Coupling energies of a dimer surface from its ordering temperature

PROBLEM

A model semiconductor surface carries a rectangular array of N dimers. Each dimer tilts one way or the other, s = ±1. Nearest neighbours along a row contribute Jx s s′ to the energy, and nearest neighbours across rows contribute Jy s s′. Each pair counts once, and Jx, Jy > 0. On cooling, a checkerboard of alternating tilts sets in at the given temperature Tc = 200 K.

(a) For Jx = Jy = J, find J, the energy per dimer at Tc, and the probability that two neighbours tilt oppositely there.
(b) Find both couplings for an assumed ratio Jx/Jy = 4.

SOLUTION

Step 1. Remove the alternation.

Predict: which change of variables turns the checkerboard into a uniform state?

Reverse the sign of s on every second site, as on a chessboard, and call the result σ. Every neighbour product changes sign, so the energies become −Jx σσ′ and −Jy σσ′. With Kx = Jx/(kB T) and Ky = Jy/(kB T), the partition function is

Z = Σ exp(Kx Σ σσ′ + Ky Σ σσ′),

where the inner sums run over row pairs and cross-row pairs. Let f = lim (ln Z)/N for N → ∞. Edge terms drop out of f, because the number of edge bonds divided by N tends to zero.

Step 2. Expand in two ways.

Since σσ′ = ±1, exp(Kσσ′) = cosh K (1 + σσ′ tanh K).

Predict: which products of bonds survive the sum over σ = ±1?

Those in which every site meets an even number of chosen bonds: the closed graphs P. For a graph with a row bonds and b cross-row bonds, up to edge factors,

Z(Kx, Ky) = 2^N (cosh Kx cosh Ky)^N Σ_P (tanh Kx)^a (tanh Ky)^b.

Now place a spin in each face of the array, including the outer face, with couplings Kx*, Ky*. Domain walls between these spins form the same closed graphs. A wall segment along a row cuts a cross-row bond and costs a factor exp(−2Ky*). Hence, up to edge factors,

Z(Kx*, Ky*) = 2 exp[N(Kx* + Ky*)] Σ_P exp(−2Ky* a − 2Kx* b).

Step 3. Match the sums.

They agree term by term if

exp(−2Ky*) = tanh Kx and exp(−2Kx*) = tanh Ky.

Because sinh 2Ky* = (coth Kx − tanh Kx)/2 = 1/sinh 2Kx, and likewise for the other pair,

sinh 2Kx sinh 2Ky* = 1 and sinh 2Ky sinh 2Kx* = 1.

The prefactors then give

f(Kx, Ky) = f(Kx*, Ky*) + ½ ln(sinh 2Kx sinh 2Ky).

Step 4. Locate the transition.

Predict: what does duality do to the product S = sinh 2Kx sinh 2Ky and to the ratio r = sinh 2Kx / sinh 2Ky?

It sends S to 1/S and leaves r unchanged. The logarithm is smooth for positive couplings, so f is singular at a point if and only if it is singular at the dual point. Take as a premise that each curve of fixed r has one singular point. That point must be its own dual, so S = 1/S and

sinh(2Jx/(kB Tc)) sinh(2Jy/(kB Tc)) = 1.

Step 5. Answer part (a).

With equal couplings, sinh 2Kc = 1, hence

Kc = ½ ln(1 + √2) = 0.4407.

The thermal energy is kB Tc = 17.23 meV, so

J = Kc kB Tc = 7.60 meV.

For the energy, put Kx = Ky = x, so that Kx* = Ky* = x*, and write f(x) for f(x, x). Step 3 becomes

f(x) − ½ ln sinh 2x = f(x*) − ½ ln sinh 2x*.

Predict: what is dx*/dx at x = Kc?

Differentiating ln sinh 2x + ln sinh 2x* = 0 gives −1 there. Take as a further premise that f′ is continuous at Kc, meaning no latent heat. Differentiating the relation for f then gives

f′(Kc) − coth 2Kc = −[f′(Kc) − coth 2Kc],

so f′(Kc) = coth 2Kc = √2. There are two bonds per site, so f′ = 2⟨σσ′⟩ and ⟨σσ′⟩ = 1/√2. For the original tilts, ⟨ss′⟩ = −1/√2.

The energy per dimer is −2⟨σσ′⟩J = −J√2 = −10.7 meV.

If p is the probability of opposite tilts, ⟨σσ′⟩ = 2p − 1. Thus p = (1 + 1/√2)/2, or 85.4 percent.

Step 6. Answer part (b).

Put Jx = 4 Jy, so that Kx = 4 Ky. The condition is

sinh(8 Ky) sinh(2Ky) = 1.

Predict: how many positive solutions are there?

One: the left side rises continuously from zero without bound. Numerically, Ky = 0.2018, and therefore

Jy = Ky kB Tc = 3.48 meV,
Jx = 4 Jy = 13.9 meV.

Check: sinh 2Kx = 2.412 and sinh 2Ky = 0.4146, whose product is 1 within rounding.

Compared with the equal-coupling value J of part (a), Jx is larger and Jy is smaller at every ratio Jx/Jy above 1. The two couplings are plotted against this ratio with Tc held at 200 K. They start together at J, and as the ratio grows Jx rises while Jy falls.

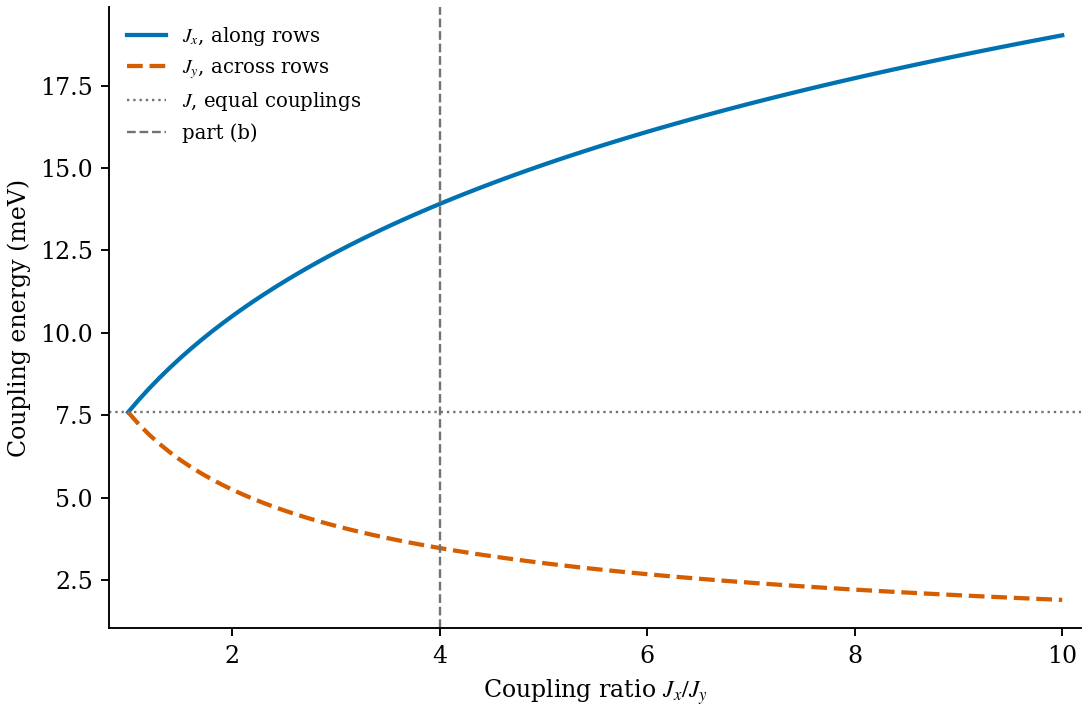

